Dear colleague,

Water that enters a porous organosilicate film at the tip of an interface crack diffuses ahead of the tip, while the moving tip overtakes it and traps in the film remove it. The six problems below turn this competition into a concentration profile, a length and a set of numbers for a model film.

The premises are these. The film lies between two layers that pass no water, and the crack runs along one of its interfaces at constant speed v > 0. The coordinate X is fixed in the film and points in the direction of propagation; the tip is at X = vt, and x = X − vt is the distance ahead of it. The concentration c counts mobile water per volume of film, pores and skeleton together, and is uniform across the film thickness and along the crack front. Mobile water obeys Fick's law with constant diffusivity D > 0. Traps bind it irreversibly at the rate kc per volume, with constant k ≥ 0. At the tip plane x = 0 the concentration is held at c₀ > 0, and the film far ahead is dry.

PROBLEM 1. THE BALANCE SEEN FROM THE TIP

Find the equation for the mobile water in the frame of the tip, and its steady form.

Solution. In the film frame the flux is −D ∂c/∂X. Conservation in a thin slab, with trapping as a loss, gives

  ∂c/∂t (at fixed X) = D ∂²c/∂X² − kc.

Now regard c as a function of x and t. Because x = X − vt, the chain rule gives

  ∂c/∂t (at fixed X) = ∂c/∂t (at fixed x) − v ∂c/∂x,

while ∂/∂X = ∂/∂x. Hence, with the time derivative taken at fixed x from here on,

  ∂c/∂t = D ∂²c/∂x² + v ∂c/∂x − kc.  (A)

The plus sign before v says that the film moves towards the tip, in the direction of negative x. A profile that travels unchanged with the tip has ∂c/∂t = 0, so

  D c″ + v c′ − kc = 0.  (B)

PROBLEM 2. THE STEADY PROFILE

Solve (B) with c(0) = c₀ and c → 0 far ahead.

Solution. The trial function exp(−qx) turns (B) into

  Dq² − vq − k = 0.  (C)

Define m = √(v² + 4kD), which is a speed and is positive. The two roots of (C) are q = s and q = −r, with

  s = (v + m)/(2D),  r = (m − v)/(2D).

They differ, so the general solution is A exp(−sx) + B exp(rx). Since m ≥ v, r is not negative. For k > 0 the second term grows with x; for k = 0 it is a constant. In both cases the dry film far ahead requires B = 0, and the tip condition gives A = c₀. Therefore

  c(x) = c₀ exp(−sx),  s = [v + √(v² + 4kD)]/(2D).  (D)

The decay length, over which c falls by a factor e, is

  λ = 1/s = 2D/[v + √(v² + 4kD)].

PROBLEM 3. WHAT SETS THE LENGTH

Find λ without trapping and in the limit of a slow crack. Then find the speed that belongs to a prescribed λ.

Solution. For k = 0 the square root equals v, and λ = D/v. For k > 0 and v → 0 the square root tends to 2√(kD), and λ → √(D/k).

The denominator of λ increases with v and with k. Thus both a faster crack and faster trapping shorten the profile, and for v > 0 and k > 0 the length λ lies below both D/v and √(D/k).

To invert the relation, put q = 1/λ into (C) and multiply by λ:

  v = D/λ − kλ.  (E)

This speed is positive when λ < √(D/k). A longer steady profile cannot be reached at any positive speed, because √(D/k) bounds λ from above.

PROBLEM 4. THE WATER LEFT IN THE TRAPS

Let w(x) be the trapped water per volume of film, with w → 0 far ahead. Find w in the steady state, and check the total water balance at the tip.

Solution. Trapped water is at rest in the film, so its balance at fixed X is ∂w/∂t = kc. In the steady moving frame this becomes −v w′ = kc. Integration from the dry side gives

  w(x) = [k/(vs)] c₀ exp(−sx).

The ratio w/c = k/(vs) is therefore the same at every x.

For the total balance, divide (C) with q = s by vs:

  Ds/v = 1 + k/(vs).  (F)

Multiplication by vc₀ gives Ds c₀ = v[c₀ + w(0)]. The left side is the diffusive flux that enters the film through the tip plane. The right side is the mobile and trapped water that the tip plane overtakes per area and time. The two agree, as a steady state requires.

Equation (F) has a second use. Its left side is D/v divided by λ. The factor by which the trap-free length D/v overstates λ is thus the ratio of total to mobile water.

PROBLEM 5. HOW THE PROFILE FORMS

The film is dry at t = 0, when the crack starts at speed v and the tip concentration is set to c₀. Find c(x,t) and show that it tends to (D).

Solution. Write a first contribution as exp(−sx) G(x,t). Since exp(−sx) solves (B), substitution into (A) leaves

  ∂G/∂t = D ∂²G/∂x² + (v − 2Ds) ∂G/∂x = D ∂²G/∂x² − m ∂G/∂x.

This is diffusion with a drift m in the direction of positive x. One solution is G = erfc[(x − mt)/(2√(Dt))], because erfc[y/(2√(Dt))] solves the diffusion equation in y and y = x − mt supplies the drift. In the same way exp(rx) H(x,t) leads to a drift of the opposite sign, and H = erfc[(x + mt)/(2√(Dt))]. Half the sum is

  c(x,t) = (c₀/2) { exp(−sx) erfc[(x − mt)/(2√(Dt))] + exp(rx) erfc[(x + mt)/(2√(Dt))] }.  (G)

At x = 0 the identity erfc(−z) + erfc(z) = 2 gives c = c₀. For x > 0 and t → 0 both error functions vanish, so the film starts dry. For x → ∞ at fixed t the Gaussian decay of erfc overcomes exp(rx), and c → 0. The expression is bounded, and by the maximum principle the bounded solution of this problem is unique.

At fixed x and t → ∞ the first erfc tends to 2 and the second to 0, which leaves c₀ exp(−sx). The steady profile is the long-time limit of this start.

PROBLEM 6. A MODEL ORGANOSILICATE FILM

Take a model porous organosilicate film with an assumed water diffusivity D = 10⁶ nm²/s and an assumed trapping rate k = 3 s⁻¹. The crack runs along its interface at the given speeds 100, 1000 and 10000 nm/s. Find the decay lengths and the trapped water. For the middle speed, find also the mobile water 1000 nm ahead of the tip and the state of the profile 0.5 s after a dry start. Finally, find the speed at which λ equals 200 nm.

Solution. The slow-crack limit of the length is √(D/k) = 577 nm. Equation (D) and the ratio w/c = k/(vs) give:

  v = 100 nm/s:
    D/v = 10000 nm, λ = 561 nm, w/c = 16.8

  v = 1000 nm/s:
    D/v = 1000 nm, λ = 434 nm, w/c = 1.30

  v = 10000 nm/s:
    D/v = 100 nm, λ = 97.2 nm, w/c = 0.0292

At the lowest speed λ is 0.972 times √(D/k): trapping sets the length, and D/v overstates it by a factor of 17.8. At the highest speed that factor is 1.03, and the motion of the tip sets the length. From the lowest speed to the highest, v rises by a factor of 100 and λ falls by a factor of 5.77.

How does the decay length pass from the trapping limit to the trap-free one as the crack speeds up? The plot shows λ against v, together with √(D/k) and D/v, for fixed D = 10⁶ nm²/s and k = 3 s⁻¹. The two limits cross at v = √(kD) = 1730 nm/s, and around this speed λ bends gradually from one to the other, staying below both.

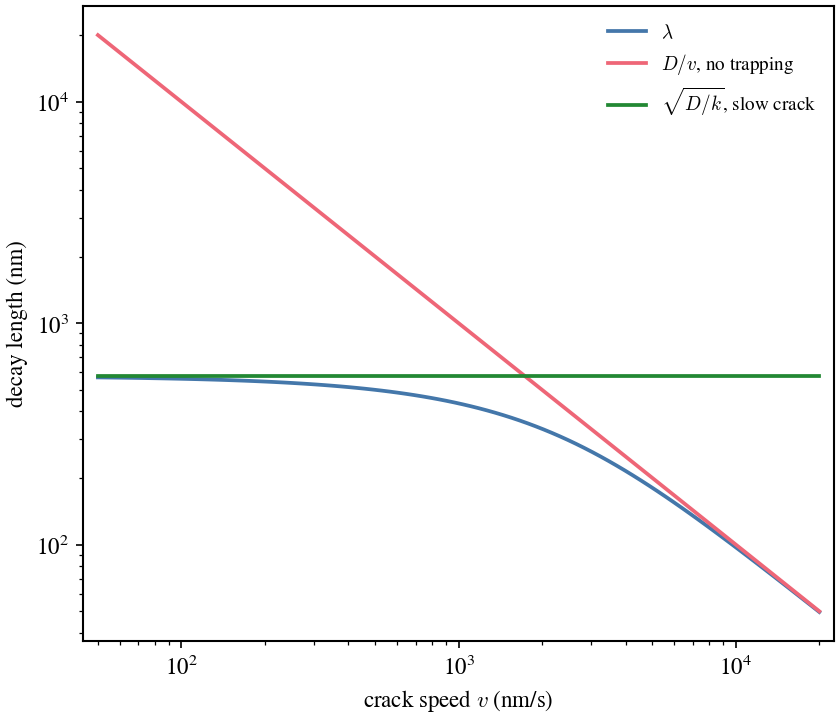

At the middle speed the steady mobile concentration 1000 nm ahead of the tip is 0.100 c₀. The same film without traps would have 0.368 c₀ there.

For the dry start, evaluate (G) at x = λ and divide by the steady value c₀/e. Because r + s = m/D, the ratio is

  ½ { erfc[(λ − mt)/(2√(Dt))] + exp(mλ/D) erfc[(λ + mt)/(2√(Dt))] }.

After 0.5 s it equals 0.975. The crack has then advanced by 500 nm.

The prescribed length of 200 nm lies below √(D/k), so (E) has a positive answer: v = D/λ − kλ = 4400 nm/s. At higher speeds the decay length is shorter than 200 nm.

These numbers belong to the model film with its assumed D and k. To replace the assumed values by your own, measure λ at two different speeds, v_a and v_b, under the stated premises. With s = 1/λ, equation (C) reads vs = Ds² − k at each speed. Subtraction eliminates k:

  D = (v_b s_b − v_a s_a)/(s_b² − s_a²),  k = D s_a² − v_a s_a.

The denominator does not vanish, because λ changes with v. The two lengths then fix both constants, and c₀ is not needed, since it scales the profile without changing its length.